QUESTION

Metals with work function φ_M = a + A X, where X is the dimensionless electronegativity, are put on a weakly pinned ionic semiconductor. I plot the electron barrier φ_Bn against X. Should the slope become 1 when the interface states are removed? Is there a smallest model that settles this, with numbers?

ANSWER

The slope becomes A. With interface states present it is

S_X = dφ_Bn/dX = A/(1 + q²Dd/ε_i).

Here φ_M, φ_Bn, a and A are energies, q > 0 is the elementary charge, and D is the number of interface states per area and energy.

The model with one variable

A metal plane and a plane of interface states face each other across a gap of thickness d and permittivity ε_i. The variable n is the number of electrons per area moved from the metal into the states; negative n means the reverse.

Premises: the temperature is zero, the semiconductor carries no space charge, and D is constant between the neutrality level and the Fermi level. The neutrality level lies Φ₀ below the conduction-band edge at the interface. D, d, ε_i, Φ₀ and the electron affinity χ are the same for all metals.

Without charge transfer the barrier is φ_M − χ, so the neutrality level lies b = φ_M − χ − Φ₀ above the metal Fermi level. The energy per area is

U(n) = b n + n²/(2D) + q²d n²/(2ε_i).

The terms bring the electrons to the neutrality level, spread them over the states, and build the field in the gap. With g = q²Dd/ε_i, the condition dU/dn = 0 gives

n = −D b/(1 + g).

This is a minimum, since d²U/dn² = (1 + g)/D > 0. The transferred charge raises the electron energy at the interface by q²d n/ε_i = g n/D. Therefore

φ_Bn = φ_M − χ + g n/D = Φ₀ + (a + A X − χ − Φ₀)/(1 + g).

Differentiating with respect to X gives the stated slope. It is the product A S, with S = dφ_Bn/dφ_M = 1/(1 + g).

Two metals in numbers

All inputs are assumed: a = 0.4 eV, A = 2.3 eV, χ = 3.5 eV, Φ₀ = 1.2 eV, D = 10¹³ eV⁻¹ cm⁻², d = 0.3 nm and ε_i = 2 ε₀. They give g = 0.271 and S = 0.787. Pinning is weak here in the sense that g < 1.

Metal 1: X = 1.6, φ_M = 4.08 eV, n = 4.88 × 10¹² cm⁻², φ_Bn = 0.712 eV
Metal 2: X = 2.0, φ_M = 5 eV, n = −2.36 × 10¹² cm⁻², φ_Bn = 1.44 eV

The barrier difference divided by the difference in X is 1.81 eV. The general formula A/(1 + g) gives 1.81 eV. The two agree because φ_Bn is linear in X.

The Schottky limit

Let D → 0 at fixed d and ε_i. Then g → 0, S → 1, φ_Bn → φ_M − χ and S_X → A = 2.3 eV. The number 1 is the limit of S, the slope against work function.

In this model a slope S_X of 1 eV requires g = A/(1 eV) − 1, which means D = 4.79 × 10¹³ eV⁻¹ cm⁻². A slope of 1 eV thus belongs to a pinned contact here. To measure pinning from a plot against X, divide the slope by A: S = S_X/A.

The plot below shows S_X against D for A = 2.3 eV, d = 0.3 nm and ε_i = 2 ε₀. As D decreases, the slope levels off at A; it passes through 1 eV at D = 4.79 × 10¹³ eV⁻¹ cm⁻² and keeps falling as D increases.

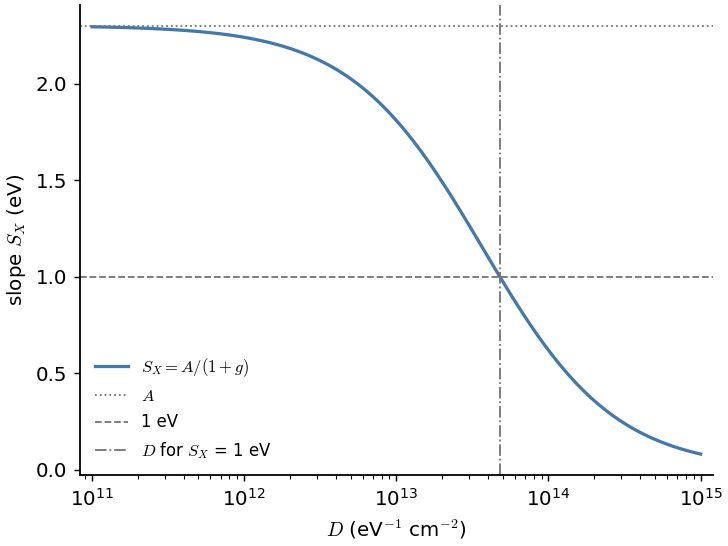

